\section*{Pair distribution function of hard spheres and hard disks to first order in density}

\subsection*{Model and conventions}

Identical classical particles move in $d=2$ or $3$ dimensions in a periodic box of volume $V$ (an area when $d=2$). They are in equilibrium at temperature $T$, and $\beta=1/k_BT$. The potential energy is a sum of pair terms $u(r)\ge 0$ that vanish beyond a finite distance. The Boltzmann factor and the Mayer function of a pair are
\begin{equation}
e(r)=\exp[-\beta u(r)],\qquad f(r)=e(r)-1 .
\end{equation}
We write $e_{ij}$ and $f_{ij}$ for their values at the distance $r_{ij}$, and $\mathrm{d}i$ for $\mathrm{d}^dr_i$. Hard particles of diameter $\sigma$ have $f=-1$ for $r<\sigma$ and $f=0$ for $r>\sigma$. The reduced distance is $x=r/\sigma$.

We use the grand canonical ensemble with activity $z=\exp(\beta\mu)/\Lambda^d$, where $\mu$ is the chemical potential and $\Lambda$ the thermal wavelength. The partition function and the $n$-particle densities are
\begin{equation}
\Xi=\sum_{N=0}^{\infty}\frac{z^N}{N!}\int\prod_{i<j\le N}e_{ij}\;\mathrm{d}1\cdots\mathrm{d}N ,
\end{equation}
\begin{equation}\label{eq:rhon}
\rho^{(n)}=\frac{1}{\Xi}\sum_{m=0}^{\infty}\frac{z^{n+m}}{m!}\int\prod_{i<j\le n+m}e_{ij}\;\mathrm{d}(n+1)\cdots\mathrm{d}(n+m).
\end{equation}
The number density is $\rho=\rho^{(1)}$, and the pair distribution function is $g=\rho^{(2)}/\rho^2$. Every term of $\rho^{(2)}$ contains the factor $e_{12}$. Leaving it out defines the cavity function $y$, also inside a hard core:
\begin{equation}
g(r)=e(r)\,y(r).
\end{equation}
The virial coefficients are defined by the series for the pressure,
\begin{equation}\label{eq:eos}
\beta P=\rho+B_2\rho^2+B_3\rho^3+O(\rho^4).
\end{equation}
All expansions are about zero density in the uniform fluid, with $V\to\infty$ taken in each coefficient.

\subsection*{Problem 1. Expansion in the activity}

Find $\rho$ and $\rho^{(2)}$, each with its first correction in $z$, in terms of
\begin{equation}\label{eq:y1}
b=\int f(r)\,\mathrm{d}^dr,\qquad y_1(r_{12})=\int f_{13}f_{23}\,\mathrm{d}3 .
\end{equation}

\paragraph{Solution.}
Keep the terms $m=0$ and $m=1$ of Eq.~\eqref{eq:rhon}, and use $\Xi=1+zV+O(z^2)$. Since $\int e_{12}\,\mathrm{d}2=V+b$,
\begin{equation}\label{eq:rhoz}
\rho=z\,\frac{1+z(V+b)+O(z^2)}{1+zV+O(z^2)}=z\,[1+bz+O(z^2)].
\end{equation}
For the pair density, the third particle contributes the factor
\begin{equation}
e_{13}e_{23}=1+f_{13}+f_{23}+f_{13}f_{23},
\end{equation}
whose integral over its position is $V+2b+y_1$. The term $zV$ again cancels against $\Xi$, leaving
\begin{equation}\label{eq:rho2z}
\rho^{(2)}(r)=z^2e(r)\,\bigl\{1+z\,[2b+y_1(r)]+O(z^2)\bigr\}.
\end{equation}

\subsection*{Problem 2. Expansion in the density}

Eliminate $z$ to obtain $y(r)$ to first order in $\rho$. Find the integral of $y_1$ over all space.

\paragraph{Solution.}
Equation~\eqref{eq:rhoz} gives $\rho^2=z^2[1+2bz+O(z^2)]$. When Eq.~\eqref{eq:rho2z} is divided by this, the terms $2bz$ cancel and $y=1+zy_1+O(z^2)$. Because $z=\rho+O(\rho^2)$,
\begin{equation}\label{eq:y}
y(r_{12})=1+\rho\int f_{13}f_{23}\,\mathrm{d}3+O(\rho^2).
\end{equation}
The coefficient $y_1$ is the convolution of two bounded functions of finite range. It is therefore continuous, even where $e(r)$ jumps. The integral of a convolution is the product of the integrals of its factors, so
\begin{equation}\label{eq:sum}
\int y_1(r)\,\mathrm{d}^dr=b^2 .
\end{equation}

\subsection*{Problem 3. Hard spheres}

Evaluate $y_1$ for hard spheres in $d=3$. Express $g(r)$ and its contact value through the packing fraction $\eta=\pi\rho\sigma^3/6$.

\paragraph{Solution.}
The product $f_{13}f_{23}$ equals $1$ when particle 3 lies within $\sigma$ of both particles 1 and 2, and it vanishes otherwise. Thus $y_1(r)$ is the volume common to two exclusion spheres of \emph{radius} $\sigma$ whose centres are $r$ apart. It is zero for $r\ge2\sigma$.

For $r<2\sigma$ the midplane cuts the common region into two equal caps. A slice of a cap at distance $s$ from the centre of its sphere has area $\pi(\sigma^2-s^2)$, and $s$ runs from $r/2$ to $\sigma$:
\begin{equation}\label{eq:lens3}
y_1(r)=2\pi\int_{r/2}^{\sigma}(\sigma^2-s^2)\,\mathrm{d}s
=\frac{4\pi\sigma^3}{3}\left(1-\frac{3x}{4}+\frac{x^3}{16}\right).
\end{equation}
With $4\pi\rho\sigma^3/3=8\eta$, Eq.~\eqref{eq:y} gives, to first order in $\eta$,
\begin{equation}\label{eq:g3}
g(r)=
\begin{cases}
0, & x<1,\\[2pt]
1+8\eta\left(1-\dfrac{3x}{4}+\dfrac{x^3}{16}\right), & 1<x<2,\\[6pt]
1, & x\ge2 .
\end{cases}
\end{equation}
The bracket equals $5/16$ at $x=1$, so the contact value is
\begin{equation}\label{eq:contact3}
g(\sigma^+)=1+\frac{5}{2}\eta+O(\eta^2).
\end{equation}
The slope of the bracket, $-\tfrac{3}{16}(4-x^2)$, is negative for $1<x<2$, so $g$ falls monotonically from contact to $1$ at $x=2$. The excess over $1$ follows from the volume $V+2b+y_1$ open to the third particle: a pair with overlapping exclusion spheres leaves it more room and has a larger statistical weight.

\subsection*{Problem 4. Two routes to the third virial coefficient}

For a smooth pair potential the virial theorem gives
\begin{equation}\label{eq:vir}
\beta P=\rho-\frac{\beta\rho^2}{2d}\int r\,u'(r)\,g(r)\,\mathrm{d}^dr .
\end{equation}
In the grand canonical ensemble the compressibility equation reads
\begin{equation}\label{eq:comp}
S_0\equiv\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}
=\left(\frac{\partial\rho}{\partial\,\beta P}\right)_T
=1+\rho\int[g(r)-1]\,\mathrm{d}^dr .
\end{equation}
Obtain $B_2$ and $B_3$ from each equation, show that the results agree, and take the limit of hard particles.

\paragraph{Solution.}
\emph{Virial route.} Since $-\beta u'e=f'$, we have $-\beta u'g=f'y$. Inserting $y=1+\rho y_1$ in Eq.~\eqref{eq:vir} and comparing with Eq.~\eqref{eq:eos} gives
\begin{equation}\label{eq:Bvir}
B_2=\frac{1}{2d}\int rf'\,\mathrm{d}^dr=-\frac{b}{2},\qquad
B_3=\frac{1}{2d}\int rf'y_1\,\mathrm{d}^dr .
\end{equation}
The second form of $B_2$ follows by parts, with $\mathrm{d}^dr=\Omega_dr^{d-1}\mathrm{d}r$, $\Omega_2=2\pi$ and $\Omega_3=4\pi$.

\emph{Compressibility route.} With $g-1=f+\rho\,e\,y_1+O(\rho^2)$, Eq.~\eqref{eq:comp} becomes
\begin{equation}\label{eq:S0}
S_0=1+b\rho+K\rho^2+O(\rho^3),\qquad K=\int e\,y_1\,\mathrm{d}^dr .
\end{equation}
Differentiating Eq.~\eqref{eq:eos} and taking the reciprocal gives
\begin{equation}
S_0=1-2B_2\rho+(4B_2^2-3B_3)\rho^2+O(\rho^3).
\end{equation}
Matching powers of $\rho$ yields $B_2=-b/2$ again, and
\begin{equation}\label{eq:Bcomp}
B_3=\frac{4B_2^2-K}{3}.
\end{equation}

\emph{Agreement.} Define
\begin{equation}
J=\int f\,y_1\,\mathrm{d}^dr=\iint f_{12}f_{13}f_{23}\,\mathrm{d}2\,\mathrm{d}3 .
\end{equation}
From $e=1+f$ and Eq.~\eqref{eq:sum}, $K=4B_2^2+J$, so the compressibility route gives $B_3=-J/3$.

For the virial route, replace each $f(r)$ in $J$ by $f(\lambda r)$. Rescaling the two integration variables shows that the result is $\lambda^{-2d}J$. Now differentiate with respect to $\lambda$ at $\lambda=1$. The three factors contribute equally, because the integral is unchanged by relabelling the particles. Hence
\begin{equation}
3\int rf'y_1\,\mathrm{d}^dr=-2d\,J ,
\end{equation}
and Eq.~\eqref{eq:Bvir} also gives $B_3=-J/3$.

\emph{Hard particles.} Let $e(r)$ rise monotonically from $0$ to $1$ in an interval that shrinks to the point $\sigma$. Then $f'\to\delta(r-\sigma)$. As $y_1$ is continuous, Eq.~\eqref{eq:Bvir} becomes
\begin{equation}\label{eq:hard}
B_2=\frac{\Omega_d\,\sigma^d}{2d},\qquad B_3=B_2\,y_1(\sigma).
\end{equation}
The virial route thus uses the overlap at contact, while $K$ integrates the overlap over the shell $\sigma<r<2\sigma$.

\subsection*{Problem 5. Both routes for hard spheres}

Compute $B_3/B_2^2$ in $d=3$ from Eq.~\eqref{eq:hard} and from Eq.~\eqref{eq:Bcomp}.

\paragraph{Solution.}
Here $B_2=2\pi\sigma^3/3$, so the prefactor in Eq.~\eqref{eq:lens3} is $2B_2$ and $y_1(\sigma)=2B_2\cdot\tfrac{5}{16}$. The virial route gives
\begin{equation}\label{eq:B3sphere}
B_3=\frac{5}{8}B_2^2=\frac{5\pi^2\sigma^6}{18}.
\end{equation}
For the compressibility route, $\mathrm{d}^3r=6B_2\,x^2\mathrm{d}x$, and
\begin{equation}
K=12B_2^2\int_1^2\left(x^2-\frac{3x^3}{4}+\frac{x^5}{16}\right)\mathrm{d}x
=12B_2^2\cdot\frac{17}{96}=\frac{17}{8}B_2^2 .
\end{equation}
Equation~\eqref{eq:Bcomp} then gives $B_3/B_2^2=\tfrac13\left(4-\tfrac{17}{8}\right)=\tfrac58$, in agreement with Eq.~\eqref{eq:B3sphere}. With $B_2\rho=4\eta$, the equation of state is
\begin{equation}
\frac{\beta P}{\rho}=1+4\eta+10\eta^2+O(\eta^3).
\end{equation}

\subsection*{Problem 6. Hard disks and the lens area}

Find $g(r)$ for hard disks to first order in the coverage $\phi=\pi\rho\sigma^2/4$, the fraction of the plane that the disks occupy.

\paragraph{Solution.}
Now $y_1$ is the area of the lens common to two circles of radius $\sigma$. A slice at distance $s$ from a centre is a chord of length $2\sqrt{\sigma^2-s^2}$. For $x<2$,
\begin{equation}\label{eq:lens2}
y_1(r)=4\int_{r/2}^{\sigma}\sqrt{\sigma^2-s^2}\,\mathrm{d}s=\sigma^2a(x),\qquad
a(x)=2\arccos\frac{x}{2}-\frac{x}{2}\sqrt{4-x^2}.
\end{equation}
The slope and the end values are
\begin{equation}\label{eq:aprop}
a'(x)=-\sqrt{4-x^2},\qquad a(1)=\frac{2\pi}{3}-\frac{\sqrt3}{2},\qquad a(2)=0 .
\end{equation}
Since $\rho\sigma^2=4\phi/\pi$, Eq.~\eqref{eq:y} gives
\begin{equation}\label{eq:g2}
g(r)=1+\frac{4\phi}{\pi}\,a(x)+O(\phi^2),\qquad 1<x<2 ,
\end{equation}
with $g=0$ for $x<1$ and $g=1+O(\phi^2)$ for $x\ge2$. At contact,
\begin{equation}\label{eq:contact2}
g(\sigma^+)=1+\left(\frac83-\frac{2\sqrt3}{\pi}\right)\phi+O(\phi^2),
\end{equation}
where the coefficient of $\phi$ is 1.564.

Compared with hard spheres at a packing fraction $\eta=\phi$, hard disks have a smaller excess $g-1$ at contact, but it falls more slowly there. The figure shows the first-order excess outside the core, divided by $\phi$ or $\eta$ so that it does not depend on the density. The curves start from 1.564 for disks and $5/2$ for spheres, cross once, and reach zero at $x=2$, where the two exclusion regions cease to overlap.

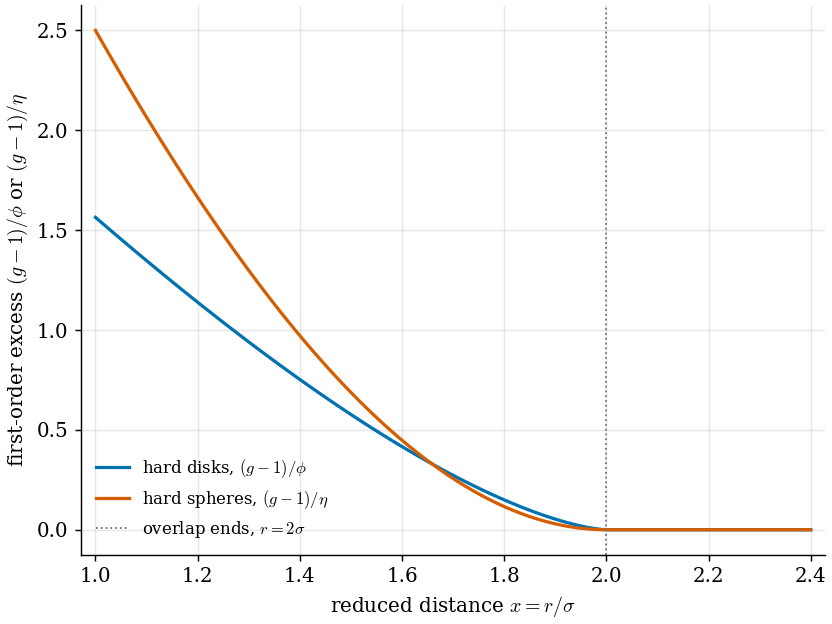

\subsection*{Problem 7. Both routes for hard disks}

Compute $B_3/B_2^2$ in $d=2$ by both routes, and write $\beta P/\rho$ and $S_0$ as series in $\phi$.

\paragraph{Solution.}
Equation~\eqref{eq:hard} gives $B_2=\pi\sigma^2/2$ and
\begin{equation}\label{eq:B3disk}
\frac{B_3}{B_2^2}=\frac{2a(1)}{\pi}=\frac43-\frac{\sqrt3}{\pi},
\end{equation}
which is 0.7820. The compressibility route needs $K=2\pi\sigma^4\int_1^2x\,a(x)\,\mathrm{d}x$. Integration by parts with Eq.~\eqref{eq:aprop} gives
\begin{equation}
\int_1^2x\,a(x)\,\mathrm{d}x=-\frac{a(1)}{2}+\frac12\int_1^2x^2\sqrt{4-x^2}\,\mathrm{d}x .
\end{equation}
With $x=2\sin\theta$, the last integral is
\begin{equation}
\int_{\pi/6}^{\pi/2}4\sin^2 2\theta\,\mathrm{d}\theta=\frac{2\pi}{3}+\frac{\sqrt3}{4}.
\end{equation}
The terms in $\pi$ cancel, so $\int_1^2x\,a\,\mathrm{d}x=3\sqrt3/8$ and
\begin{equation}\label{eq:Kdisk}
K=\frac{3\sqrt3\,\pi}{4}\,\sigma^4=\frac{3\sqrt3}{\pi}\,B_2^2 .
\end{equation}
Inserting this in Eq.~\eqref{eq:Bcomp} reproduces Eq.~\eqref{eq:B3disk}. With $B_2\rho=2\phi$, Eqs.~\eqref{eq:eos} and \eqref{eq:S0} become
\begin{equation}\label{eq:Zdisk}
\frac{\beta P}{\rho}=1+2\phi+\left(\frac{16}{3}-\frac{4\sqrt3}{\pi}\right)\phi^2+O(\phi^3),
\end{equation}
\begin{equation}\label{eq:Sdisk}
S_0=1-4\phi+\frac{12\sqrt3}{\pi}\,\phi^2+O(\phi^3).
\end{equation}

\subsection*{Problem 8. An adsorbed layer at low coverage}

Model a layer of mobile molecules on a flat wafer surface as hard disks in equilibrium on a laterally uniform substrate. Take an assumed diameter of 0.6 nm, a coverage of 0.05 and a temperature of 300 K. Truncate each series after the terms derived above, and find:
\begin{enumerate}
\item the density and the profile of $g(r)$;
\item the potential of mean force $w=-k_BT\ln g$ and the mean force at contact, both to first order in $\rho$;
\item the mean number of neighbours whose centres lie within $2\sigma$ of a given centre;
\item the surface pressure and the number fluctuations.
\end{enumerate}

\paragraph{Solution.}
The numbers below belong to this model and to the truncated series.

\emph{1. Structure.} The density $\rho=4\phi/\pi\sigma^2$ is 0.177 nm$^{-2}$. Equation~\eqref{eq:g2} gives the following profile.
\begin{center}
\begin{tabular}{c|ccccc}
$x$ & $1^+$ & $5/4$ & $3/2$ & $7/4$ & $2$\\ \hline
$g$ & 1.078 & 1.052 & 1.029 & 1.010 & 1
\end{tabular}
\end{center}

\emph{2. Mean force.} Expanding the logarithm and using Eq.~\eqref{eq:aprop} gives, for $\sigma<r<2\sigma$,
\begin{equation}
w(r)=-k_BT\rho\,\sigma^2a(x),\qquad
-\frac{\mathrm{d}w}{\mathrm{d}r}=-k_BT\rho\,\sqrt{4\sigma^2-r^2}.
\end{equation}
The negative sign of the force means attraction. Its magnitude is the ideal surface pressure $k_BT\rho$ times the length of the chord that joins the two tips of the lens. At contact the well has a depth of 2.02 meV, and the force has the magnitude $\sqrt3\,k_BT\rho\sigma$, or 4.75 meV/nm.

\emph{3. Neighbours.} The mean number is the integral of $\rho g$ over the shell. By Eq.~\eqref{eq:Kdisk},
\begin{equation}
N_{\mathrm{sh}}=2\pi\rho\int_\sigma^{2\sigma}g(r)\,r\,\mathrm{d}r
=3\pi\rho\sigma^2+K\rho^2=12\phi+\frac{12\sqrt3}{\pi}\,\phi^2 .
\end{equation}
This is 0.617, compared with 0.600 for $g=1$ throughout the shell.

\emph{4. Thermodynamics.} The coefficient $B_2$ is 0.565 nm$^2$, and $B_3$ is 0.250 nm$^4$. Equation~\eqref{eq:Zdisk} gives 1.108 for $\beta P/\rho$, so the surface pressure is 5.06 meV/nm$^2$, against the ideal value of 4.57 meV/nm$^2$. By Eq.~\eqref{eq:Sdisk}, the variance of the particle number is 0.817 times its mean.

Finally, Eq.~\eqref{eq:hard} ties the pressure to the structure. The ratio of the third to the second term of the pressure series is $B_3\rho/B_2=\rho\,y_1(\sigma)$, the density times the lens area at contact. This is also the first-order excess $g(\sigma^+)-1$, and for the model layer both equal 0.078.